\section*{Question}

A tungsten film covers a circular coupon of diameter $D=10$ mm on an insulating substrate. A collinear four-point probe has equal pin spacings $s=1$ mm. A current $I=10$ mA enters the film at pin 1 and leaves at pin 4. The voltage $V$ is the potential of pin 2 minus that of pin 3. Two readings are taken on the same uniform film:
\begin{itemize}
\item centre reading: the midpoint of the probe is at the centre of the coupon, and $V=1.19$ mV;
\item rim reading: the midpoint of the probe is $b=4$ mm from the centre, the line of pins is perpendicular to the radius through that midpoint, and $V=1.60$ mV.
\end{itemize}
\begin{enumerate}
\item[(a)] Derive the sheet resistance $R_s$ from a centred reading. [8 marks]
\item[(b)] Find $R_s$ from the rim reading. [6 marks]
\item[(c)] Find the error made by using the centred factor for the rim reading, and bound it for every $b$. [4 marks]
\item[(d)] Find the displacement $b$ at which the centred factor errs by 1 per cent. [2 marks]
\end{enumerate}

\textbf{Premises.} The film has one isotropic sheet resistance $R_s$. The current density is uniform through the thickness, so conduction is two-dimensional. The pins are point contacts, pins 2 and 3 draw no current, and no current crosses the rim. All four pins stand on the film. The readings are data of the exercise.

\section*{Wrong attempt at part (b)}

\textbf{This attempt is wrong, and so is its answer, equation (\ref{wrongvalue}).}

\textbf{Line 1.} Let $x$ be measured from the centre of the coupon along the line of pins. The pins are at $x=-3s/2,\,-s/2,\,s/2,\,3s/2$. The insulated rim is represented by an image source at $x=-D^2/(6s)$ and an image sink at $x=+D^2/(6s)$. The voltage is then
\begin{equation}
V=\frac{I R_s}{\pi}\left[\ln 2+\ln\frac{D^2/(6s)+s/2}{D^2/(6s)-s/2}\right].
\label{wrongone}
\end{equation}

\textbf{Line 2.} Multiplying the numerator and denominator of the last fraction by $6/s$ and solving for $R_s$ gives
\begin{equation}
R_s=\frac{V}{I}\,F_0,\qquad
F_0=\frac{\pi}{\ln 2+\ln\left[(D/s)^2+3\right]-\ln\left[(D/s)^2-3\right]}.
\label{wrongtwo}
\end{equation}

\textbf{Line 3.} The factor $F_0$ contains $D$ and $s$ and nothing else. Neither changes when the probe is moved, so $F_0$ also applies to the rim reading.

\textbf{Line 4.} With $F_0=4.17$ and the rim voltage,
\begin{equation}
R_s=\frac{1.60\ \mathrm{mV}}{10\ \mathrm{mA}}\times 4.17
=0.667\ \Omega
\qquad\textbf{(wrong)}.
\label{wrongvalue}
\end{equation}

\section*{The symptom}

The centre reading, treated with the same factor, gives
\begin{equation}
R_s=\frac{1.19\ \mathrm{mV}}{10\ \mathrm{mA}}\times 4.17
=0.496\ \Omega .
\label{centrevalue}
\end{equation}
The film is uniform and has one sheet resistance, yet the two results differ by 34.5 per cent of the centre value. At least one of the two uses of $F_0$ is therefore faulty.

The raw readings show the same contradiction. If one factor served both positions, a uniform film would give the same $V/I$ at both. The measured ratio of the two voltages is 1.34.

\section*{The faulty line}

The fault is in line 3. Line 1 measures the pin coordinates from the centre of the coupon and sets them to $\pm s/2$ and $\pm 3s/2$. This fixes the displacement at $b=0$ before any potential is written down. The displacement is missing from $F_0$ because it was given the value zero, and its absence does not show that $F_0$ is independent of it. Lines 1 and 2 describe the centre reading correctly, as the derivation below proves. They do not describe the rim reading.

\section*{Mended derivation}

\subsection*{Potential in an insulated disc}

Let $a=D/2$, and let a point of the film be $z=x+iy$ with the origin at the centre of the coupon. A bar denotes the complex conjugate. For a contact at $w$ inside the disc, define
\begin{equation}
G(z,w)=\ln|z-w|+\ln\left|a^2-z\bar w\right| ,
\label{green}
\end{equation}
where the lengths are expressed in one common unit. The second term is singular at $z=a^2/\bar w$, which lies outside the disc, or nowhere if $w=0$. Inside the disc $G$ is therefore harmonic except at the contact.

With $r=|z|$, the radial derivative is
\begin{equation}
r\frac{\partial G}{\partial r}
=\mathrm{Re}\left[\frac{z}{z-w}-\frac{z\bar w}{a^2-z\bar w}\right].
\label{radial}
\end{equation}
On the rim $a^2=z\bar z$, so the second fraction becomes $\bar w/(\bar z-\bar w)$. Its real part equals that of $w/(z-w)$. Hence
\begin{equation}
r\frac{\partial G}{\partial r}\bigg|_{r=a}
=\mathrm{Re}\,\frac{z-w}{z-w}=1 .
\label{rimflux}
\end{equation}
This value does not depend on $w$. The difference of two such functions thus has zero normal derivative on the rim.

With the source at $z_1$ and the sink at $z_4$, the potential is
\begin{equation}
\phi(z)=-\frac{I R_s}{2\pi}\left[G(z,z_1)-G(z,z_4)\right].
\label{potential}
\end{equation}
At a small distance $\rho$ from pin 1 the singular part of the sheet current density is $I/(2\pi\rho)$, directed outwards. Multiplication by the circumference $2\pi\rho$ gives the current $I$, as required. The same argument with opposite sign holds at pin 4. Two potentials that meet these conditions differ by a harmonic function with zero normal derivative on the rim, which is a constant. The voltage between pins 2 and 3 is therefore fixed by (\ref{potential}).

\subsection*{Voltage for a displaced probe}

Place the midpoint of the probe at $x=b$ and the pins parallel to the $y$ axis:
\begin{equation}
z_1=b-\tfrac{3}{2}is,\quad z_2=b-\tfrac{1}{2}is,\quad
z_3=b+\tfrac{1}{2}is,\quad z_4=b+\tfrac{3}{2}is .
\label{pins}
\end{equation}
Reflection in the $x$ axis exchanges pins 1 and 4 and pins 2 and 3, and it leaves $G$ unchanged. Thus $G(z_2,z_4)=G(z_3,z_1)$ and $G(z_3,z_4)=G(z_2,z_1)$. Equation (\ref{potential}) then gives
\begin{equation}
V=\phi(z_2)-\phi(z_3)
=\frac{I R_s}{\pi}\left[G(z_3,z_1)-G(z_2,z_1)\right].
\label{vsym}
\end{equation}
The direct distances are $|z_3-z_1|=2s$ and $|z_2-z_1|=s$, and they contribute $\ln 2$. For the rim terms,
\begin{equation}
z_3\bar z_1=b^2-\tfrac34 s^2+2ibs,\qquad
z_2\bar z_1=b^2+\tfrac34 s^2+ibs ,
\label{products}
\end{equation}
so that the squared moduli are
\begin{equation}
P=\left|a^2-z_3\bar z_1\right|^2
=\left(a^2-b^2+\tfrac34 s^2\right)^2+4b^2s^2 ,
\label{pdef}
\end{equation}
\begin{equation}
Q=\left|a^2-z_2\bar z_1\right|^2
=\left(a^2-b^2-\tfrac34 s^2\right)^2+b^2s^2 .
\label{qdef}
\end{equation}
The difference of the two squared brackets is $3s^2(a^2-b^2)$, and the remaining terms add $3b^2s^2$. Therefore
\begin{equation}
P-Q=3a^2s^2 .
\label{difference}
\end{equation}
The sheet resistance for any permitted displacement follows as
\begin{equation}
R_s=\frac{V}{I}\,\frac{\pi}{\Lambda(b)},\qquad
\Lambda(b)=\ln 2+\frac12\ln\left[1+\frac{3a^2s^2}{Q(b)}\right].
\label{general}
\end{equation}

\subsection*{Part (a): the centred probe}

At $b=0$ both $P$ and $Q$ are perfect squares, and
\begin{equation}
\Lambda(0)=\ln 2+\ln\frac{a^2+\frac34 s^2}{a^2-\frac34 s^2} .
\label{lambdazero}
\end{equation}
Inserting $a=D/2$ and multiplying the numerator and denominator by $4/s^2$ gives the required result:
\begin{equation}
R_s=\frac{V}{I}\,
\frac{\pi}{\ln 2+\ln\left[(D/s)^2+3\right]-\ln\left[(D/s)^2-3\right]} .
\label{centred}
\end{equation}
The outer pins stand on the film if $D>3s$, so the argument of the last logarithm is positive. For $D/s\to\infty$ the last two logarithms cancel and the factor tends to $\pi/\ln 2$, the value for an unbounded sheet.

For the coupon, $\Lambda(0)=0.753$ and the centred factor is 4.17. The centre reading gives $R_s=0.496\ \Omega$, so equation (\ref{centrevalue}) stands.

\subsection*{Part (b): the rim reading}

The outer pins are $\sqrt{b^2+9s^2/4}=4.27$ mm from the centre. This is less than the radius of 5 mm, so all pins are on the film. Equation (\ref{qdef}) gives $Q=84.1\ \mathrm{mm}^4$, and (\ref{general}) gives $\Lambda(b)=1.01$. The factor for this position is 3.10, and
\begin{equation}
R_s=\frac{1.60\ \mathrm{mV}}{10\ \mathrm{mA}}\times 3.10
=0.497\ \Omega .
\label{rightvalue}
\end{equation}
This differs from the centre result by 0.064 per cent. The contradiction found in the wrong attempt is removed.

\section*{Part (c): size of the error}

The wrong and right results use the same $V/I$, which cancels in their ratio. The relative error of the centred factor is
\begin{equation}
\varepsilon(b)=\frac{\Lambda(b)}{\Lambda(0)}-1 .
\label{error}
\end{equation}
For the rim reading $\varepsilon=34.4$ per cent: the wrong attempt reports 0.667 $\Omega$ in place of 0.497 $\Omega$. Equations (\ref{general}) and (\ref{error}) give the following values for the coupon.

\begin{center}
\begin{tabular}{cccc}
\hline
$b$ (mm) & $\Lambda(b)$ & $\pi/\Lambda(b)$ & $\varepsilon$ (per cent)\\
\hline
0 & 0.753 & 4.17 & 0\\
1 & 0.758 & 4.14 & 0.642\\
2 & 0.776 & 4.05 & 3.08\\
3 & 0.828 & 3.79 & 9.98\\
4 & 1.01 & 3.10 & 34.4\\
\hline
\end{tabular}
\end{center}

The sign of the error and its bound follow from the derivative of $Q$ with respect to $b^2$:
\begin{equation}
\frac{dQ}{d(b^2)}=-2\left(a^2-b^2-\tfrac54 s^2\right).
\label{slope}
\end{equation}
The outer pins are inside the rim if $a^2-b^2>9s^2/4$. The bracket in (\ref{slope}) is then positive, so $Q$ falls and $\Lambda$ rises as the probe moves outwards. In this orientation the centred factor gives too large a sheet resistance at every $b>0$.

The centred factor $\pi/\Lambda(0)$ is compared with the full factor $\pi/\Lambda(b)$ in the figure, over the displacements that keep all pins on the film, for $D=10$ mm and $s=1$ mm. The two nearly coincide close to the centre, but the full factor drops well below the centred one towards the rim. The vertical line marks the rim reading at $b=4$ mm, where the gap is already large.

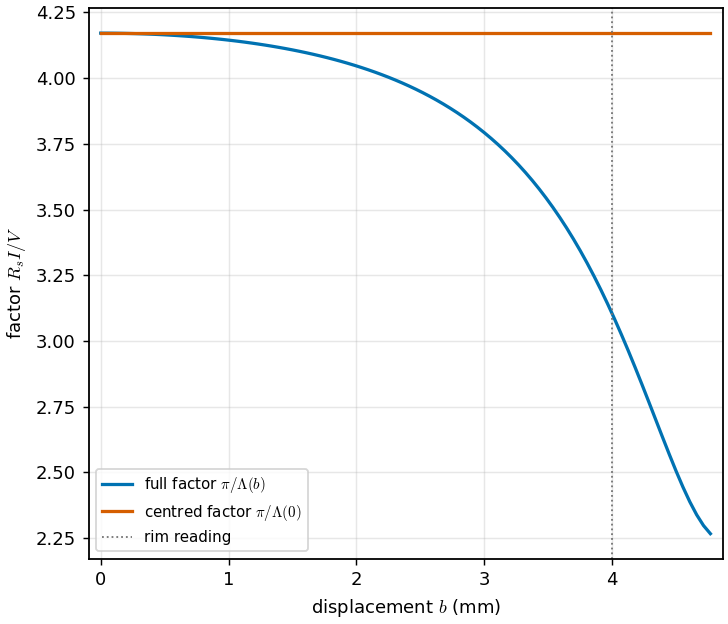

When the outer pins reach the rim, $a^2-b^2=9s^2/4$, and (\ref{qdef}) becomes
\begin{equation}
Q=\tfrac94 s^4+\left(a^2-\tfrac94 s^2\right)s^2=a^2s^2 .
\label{qedge}
\end{equation}
The argument of the logarithm in (\ref{general}) is then 4, and $\Lambda=2\ln 2$. For all pins inside the rim the error therefore obeys
\begin{equation}
0\le\varepsilon(b)<\frac{2\ln 2}{\Lambda(0)}-1 .
\label{bound}
\end{equation}
For the coupon the upper bound is 84.1 per cent. It is approached as $b$ tends to 4.77 mm.

\section*{Part (d): permitted displacement}

Let $\tau$ be the permitted relative error. Setting $\Lambda(b)=(1+\tau)\Lambda(0)$ in (\ref{general}) and solving for $Q$ gives
\begin{equation}
Q_\tau=\frac{3a^2s^2}{\exp\left\{2\left[(1+\tau)\Lambda(0)-\ln 2\right]\right\}-1} .
\label{qtau}
\end{equation}
With $A=a^2-\frac34s^2$ and $B=a^2-\frac54s^2$, equation (\ref{qdef}) reads $Q=b^4-2Bb^2+A^2$. Since $b^2<B$ for all pins inside the rim, the smaller root applies:
\begin{equation}
b_\tau=\left[B-\sqrt{B^2-A^2+Q_\tau}\,\right]^{1/2} .
\label{btau}
\end{equation}
For $\tau=1$ per cent the coupon gives $b_\tau=1.23$ mm. By the monotonic rise of $\Lambda$, the centred factor errs by less than 1 per cent at every smaller displacement in this orientation, and by more at every larger one.